# Spin-orbit lifting of the hcp zone-face degeneracy

**Student:** On the face $AHL$ of the hcp zone every level is at least fourfold without spin-orbit coupling. You say the coupling splits a quartet, except on $A$–$L$. Kramers' theorem protects degeneracies, so why does it not protect this one?

**Lecturer:** Kramers protects pairs, and a quartet is two pairs. We have to find out what ties the pairs together. First the premises.

- The electron moves in a static, nonmagnetic hcp crystal. Its Hamiltonian has a kinetic term, a potential $V$ and a spin-orbit term proportional to $(\nabla V\times\mathbf p)\cdot\boldsymbol\sigma$.
- The in-plane lattice vectors are $\mathbf a_1=a(1,0)$, $\mathbf a_2=a(-\tfrac12,\tfrac{\sqrt3}{2})$ and $\mathbf a_3=-\mathbf a_1-\mathbf a_2$. The vertical period is $c$.
- One atom sits at the origin, the other at $\mathbf d=(0,a/\sqrt3,c/2)$.
- On the face, $\mathbf k=(\boldsymbol\kappa,\pi/c)$, so $\boldsymbol\kappa$ is measured from $A$. The point $L$ lies at $\boldsymbol\kappa=(0,2\pi/(\sqrt3a))$ and $H$ at $\boldsymbol\kappa=(4\pi/(3a),0)$, together with their symmetry partners.

The symmetries I need are these:

- $m_z$, the mirror $z\to-z$ in an atomic layer;
- $P$, the inversion $\mathbf r\to\mathbf d-\mathbf r$, which exchanges the two atoms;
- $M_x$, the mirror $x\to-x$, whose plane contains both atoms;
- $C_3$, the rotation by $2\pi/3$ about the vertical axis through the origin;
- $T$, time reversal.

## Where the quartet comes from

**Student:** Start without spin. Why is there any degeneracy on the whole face?

**Lecturer:** Compare the two orders of $m_z$ and $P$. Doing $P$ first sends $z$ to $z-c/2$. Doing $m_z$ first sends $z$ to $z+c/2$. The results differ by a vertical translation through $c$, and on the face that translation multiplies a Bloch state by $e^{\mp i\pi}=-1$. Hence
$$m_zP=-P\,m_z\qquad(k_z=\pi/c).$$

Let $K$ be complex conjugation, which is time reversal for a spinless particle. $PK$ maps $\mathbf k$ to itself and commutes with the Hamiltonian. Without spin $m_z^2=1$, so $m_z\psi=\mu\psi$ with $\mu=\pm1$, and
$$m_z(PK\psi)=-PK\,m_z\psi=-\mu\,(PK\psi).$$

The partner has the opposite mirror eigenvalue, so it is a different state of the same energy. Every orbital level is therefore at least a doublet, and two spin directions make it at least a quartet.

**Student:** The same argument should work with spin. Replace $K$ by $T$ and you are done.

**Lecturer:** Try it. On spin, $m_z$ acts as $-i\sigma_z$, so now $m_z^2=-1$ and its eigenvalues are $\mu=\pm i$. The operator $\Theta=PT$ is antiunitary, which conjugates $\mu$:
$$m_z(\Theta\psi)=-\Theta\,m_z\psi=-\mu^*\,\Theta\psi=\mu\,\Theta\psi,$$
because $\mu^*=-\mu$ for an imaginary number. Since $\Theta^2=-1$, $\Theta\psi$ is orthogonal to $\psi$. That gives a Kramers doublet, but both members lie in the same mirror sector. Neither $m_z$ nor $\Theta$ connects the $+i$ doublet with the $-i$ doublet.

**Student:** Then what rescues $A$–$L$?

**Lecturer:** The mirror $M_x$. On the line $\kappa_x=0$ it leaves $\mathbf k$ unchanged. In space it commutes with $m_z$. On spin it acts as $-i\sigma_x$, which anticommutes with $-i\sigma_z$. So $M_xm_z=-m_zM_x$, and $M_x$ takes a state with $\mu=i$ to one with $\mu=-i$ at the same energy. The two doublets are locked together, and the quartet survives on $A$–$L$. The rotation $C_3$ and time reversal carry this to all six rays.

## The four-state Hamiltonian

**Student:** "Nothing connects them" does not tell me that they split, let alone by how much.

**Lecturer:** So write the most general Hamiltonian of one quartet. Take the lowest empty-lattice pair near $A$. The plane waves with $k_z=\pm\pi/c$ have equal kinetic energy, and I combine them as
$$|1\rangle=e^{i\boldsymbol\kappa\cdot\boldsymbol\rho}\cos\frac{\pi z}{c},\qquad |2\rangle=e^{i\boldsymbol\kappa\cdot\boldsymbol\rho}\sin\frac{\pi z}{c},$$
where $\boldsymbol\rho$ is the in-plane position and normalisation is understood. I assume that the crystal potential is weak enough to leave this quartet separated from the other levels near $A$. Then the projector onto the quartet is analytic in $\boldsymbol\kappa$ and respects every symmetry. Projecting the four functions and orthonormalising them symmetrically gives a basis with the same transformation rules.

Let Pauli matrices $\tau$ act on $(|1\rangle,|2\rangle)$ and $\sigma$ on spin. The cosine is even and the sine odd under $z\to-z$, while $z\to c/2-z$ exchanges them. Therefore
$$m_z=-i\,\tau_z\sigma_z,\qquad \Theta=e^{-i\boldsymbol\kappa\cdot\mathbf d_\parallel}\,\tau_x\,(i\sigma_y)\,K ,$$
where $\mathbf d_\parallel$ is the in-plane part of $\mathbf d$. The phase cancels in $\Theta h\Theta^{-1}$.

A Hermitian $4\times4$ matrix $h$ has sixteen real coefficients, one for each product of a $\tau$ (or 1) with a $\sigma$ (or 1). Commuting with $m_z$ leaves eight products:
$$1,\ \tau_z,\ \sigma_z,\ \tau_z\sigma_z,\ \tau_x\sigma_x,\ \tau_x\sigma_y,\ \tau_y\sigma_x,\ \tau_y\sigma_y .$$
Conjugation with $\Theta$ reverses all three $\sigma$'s and $\tau_z$, but keeps $\tau_x$ and $\tau_y$. Of the eight, it preserves two:
$$h(\boldsymbol\kappa)=E_0(\boldsymbol\kappa)+\Delta(\boldsymbol\kappa)\,\tau_z\sigma_z .$$

**Student:** You have lost the spin-flip coupling between $|1\rangle$ and $|2\rangle$. Surely spin-orbit coupling can produce $\tau_x\sigma_x$.

**Lecturer:** That term passes the mirror test but fails the $\Theta$ test: $\tau_x$ stays and $\sigma_x$ changes sign. So it is absent on this face. Since $(\tau_z\sigma_z)^2=1$ and its trace is zero, the levels are $E_0\pm\Delta$, each twofold, with splitting
$$\delta(\boldsymbol\kappa)=2\,|\Delta(\boldsymbol\kappa)| .$$

## Why the splitting starts at third order

**Student:** Spin-orbit splittings often start linearly in the wave vector. Why not here?

**Lecturer:** Use the remaining symmetries on $\Delta$.

1. Time reversal flips $\sigma_z$ and sends $\boldsymbol\kappa$ to $-\boldsymbol\kappa$. The face $k_z=-\pi/c$ is equivalent to $k_z=\pi/c$. Hence $\Delta(-\boldsymbol\kappa)=-\Delta(\boldsymbol\kappa)$.
2. $C_3$ commutes with $\tau_z\sigma_z$. Hence $\Delta(C_3\boldsymbol\kappa)=\Delta(\boldsymbol\kappa)$.
3. $M_x$ flips $\sigma_z$ and leaves $\tau_z$ alone. Hence $\Delta(-\kappa_x,\kappa_y)=-\Delta(\kappa_x,\kappa_y)$.

Measure $\phi$ from $A$–$L$, so that $\boldsymbol\kappa=\kappa(\sin\phi,\cos\phi)$, and put $w=\kappa e^{i\phi}$. Expand $\Delta$ in powers of $w$ and $w^*$. Rule 1 removes the even orders. A rotation by $2\pi/3$ multiplies $w$ by a phase $e^{\pm2\pi i/3}$, so rule 2 removes the linear terms $w$, $w^*$ and the cubic terms $w^2w^*$, $ww^{*2}$. What remains at third order is $w^3$ and $w^{*3}$, which means $\kappa^3\cos3\phi$ and $\kappa^3\sin3\phi$. Rule 3 demands oddness under $\phi\to-\phi$ and removes the cosine. With a real constant $\beta$,
$$\Delta=\beta\,\kappa^3\sin3\phi+O(\kappa^5),\qquad \delta\simeq2|\beta|\,\kappa^3|\sin3\phi| .$$

## The whole face, out to $H$

**Student:** Perhaps $\beta$ is zero for some reason you overlooked. And a Taylor series at $A$ says nothing about $H$.

**Lecturer:** Both objections are met by one explicit model that has all the symmetries. Put one $s$-like orbital on each atom. Sample the functions $|1\rangle$ and $|2\rangle$ at the atomic sites: the cosine vanishes on the layers of the second atom and the sine on those of the first. So $\tau_z=\pm1$ now labels the two kinds of layer, and all the transformation rules carry over to the whole face.

Let an electron in a layer of the first kind hop by $\mathbf a_1$, $\mathbf a_2$ or $\mathbf a_3$ with spin-dependent amplitude $i\lambda\sigma_z$, where $\lambda$ is real. The reverse hops have the Hermitian conjugate amplitude $-i\lambda\sigma_z$.

**Student:** And the other layers?

**Lecturer:** Inversion exchanges the layers and reverses each hop, but does not touch spin. There the amplitude along $\mathbf a_j$ is therefore $-i\lambda\sigma_z$, and this supplies the factor $\tau_z$. Time reversal changes the sign of both $i$ and $\sigma_z$, so it permits the term. $C_3$ permutes the three hops. $M_x$ turns them into reverse hops and flips $\sigma_z$, so it permits the term too. A hop by $\mathbf a_j$ multiplies a Bloch sum by $e^{-i\boldsymbol\kappa\cdot\mathbf a_j}$, which gives
$$\Delta=\sum_{j=1}^{3}\left(i\lambda e^{-i\boldsymbol\kappa\cdot\mathbf a_j}-i\lambda e^{i\boldsymbol\kappa\cdot\mathbf a_j}\right)=2\lambda\sum_{j=1}^{3}\sin(\boldsymbol\kappa\cdot\mathbf a_j).$$

Spin-independent hopping may be added in any symmetric form. By the matrix argument above it changes $E_0$ and nothing else on the face.

Because $\mathbf a_1+\mathbf a_2+\mathbf a_3=0$, the three angles add to zero, and the sum becomes a product:
$$\Delta=-8\lambda\,\prod_{j=1}^{3}\sin\frac{\boldsymbol\kappa\cdot\mathbf a_j}{2}.$$

**Student:** So it vanishes when one $\boldsymbol\kappa\cdot\mathbf a_j$ is a multiple of $2\pi$.

**Lecturer:** Yes. The condition $\boldsymbol\kappa\cdot\mathbf a_1=0$ is the line $\kappa_x=0$, which is $A$–$L$ continued. The other multiples of $2\pi$ are its translates by reciprocal-lattice vectors, and $j=2,3$ give the rotated lines. In this model the quartet survives on the $A$–$L$ lines and nowhere else on the face. Since the model has all the symmetries of the crystal, no symmetry can enforce a quartet at any other point of the face.

**Student:** Now show me that the cubic law comes out.

**Lecturer:** The three angles are $\kappa a\sin\phi$ and $\kappa a\sin(\phi\pm2\pi/3)$. Their sum is zero, so the linear term drops out. From $\sin^3\alpha=(3\sin\alpha-\sin3\alpha)/4$, their cubes add to $-\tfrac34(\kappa a)^3\sin3\phi$. The cubic term of the sine carries $-\tfrac16$, so
$$\sum_j\sin(\boldsymbol\kappa\cdot\mathbf a_j)=\frac{(\kappa a)^3}{8}\sin3\phi\left[1-\frac{(\kappa a)^2}{16}+\dots\right].$$
The bracket follows from the fifth-order term in the same way, with the fifth powers adding to $-\tfrac{15}{16}(\kappa a)^5\sin3\phi$. Thus $\beta=\lambda a^3/4$, which is nonzero, and
$$\delta\simeq\frac{|\lambda|}{2}(\kappa a)^3|\sin3\phi|\qquad\text{near }A.$$

**Student:** And at $H$? I would have guessed that the threefold axis there makes the splitting vanish.

**Lecturer:** Insert the point. The angles are $4\pi/3$, $-2\pi/3$ and $-2\pi/3$. Each has sine $-\sqrt3/2$, so they add instead of cancelling:
$$\Delta_H=-3\sqrt3\,\lambda,\qquad \delta_H=6\sqrt3\,|\lambda| .$$

This is the largest splitting on the face of the model. To see it, write $A_j=\boldsymbol\kappa\cdot\mathbf a_j$ and $s=(A_1+A_2)/2$. Then
$$4\left|\prod_j\sin\frac{A_j}{2}\right|=2\left|\cos\frac{A_1-A_2}{2}-\cos s\right||\sin s|\le2(1+|\cos s|)|\sin s| .$$
With $u=|\cos s|$, the square of $(1+u)\sqrt{1-u^2}$ is $(1+u)^3(1-u)$. Its derivative, $(1+u)^2(2-4u)$, changes from positive to negative at $u=\tfrac12$. The bound is therefore $3\sqrt3/2$, the value reached at $H$.

**Student:** Is that a sharp spike at $H$?

**Lecturer:** No. Move away by a small in-plane vector $\mathbf p$. The linear terms cancel because the $\mathbf a_j$ add to zero, and $\sum_j(\mathbf p\cdot\mathbf a_j)^2=\tfrac32a^2p^2$. So
$$\delta\simeq6\sqrt3\,|\lambda|\left(1-\frac{a^2p^2}{4}\right)\qquad\text{near }H.$$
The maximum is smooth, while near $A$ the splitting starts with the third power.

## Numbers for a model hcp metal

**Student:** Give me one case in millielectronvolts.

**Lecturer:** Take a model hcp metal with an assumed in-plane lattice constant $a=$ 3.0 Å and an assumed spin-orbit hopping $\lambda=$ 5 meV. Choose the point on the face at $\kappa=$ 0.2 Å$^{-1}$ and $\phi=$ 15°. Then $\kappa a=$ 0.600, and the results are:

| Quantity | Splitting (meV) |
|---|---|
| On $A$–$L$ | 0 |
| Chosen point, cubic law | 0.382 |
| Chosen point, full $\Delta(\boldsymbol\kappa)$ | 0.373 |
| At $H$ | 52.0 |

The splitting at $H$ is 139 times that at the chosen point. These values belong to the model with its assumed $a$ and $\lambda$: two Kramers doublets that merge on $A$–$L$, separate as $\kappa^3|\sin3\phi|$ near $A$, and lie farthest apart at $H$.

The splitting $\delta$ is plotted on logarithmic axes against the distance $\kappa$ from $A$, along the line through $H$ at $\phi=$ 30°, with $a=$ 3.0 Å and $\lambda=$ 5 meV held fixed. Near $A$ the full result follows the straight line of the cubic law. Farther out it falls below that line and passes through a smooth maximum at $H$.

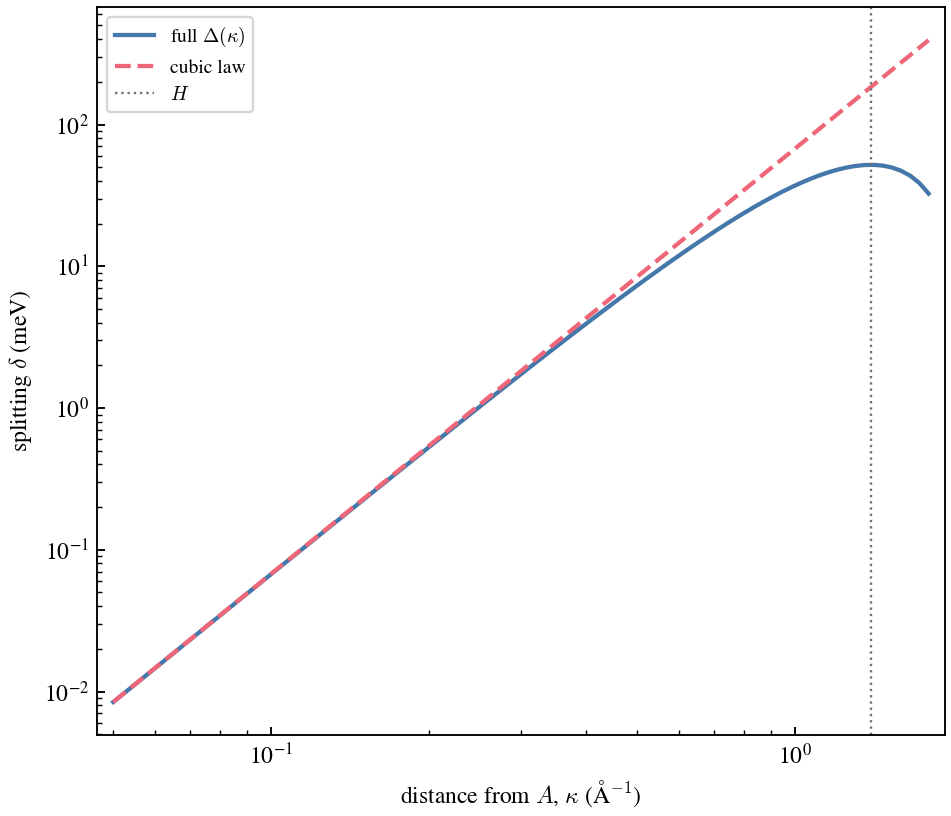

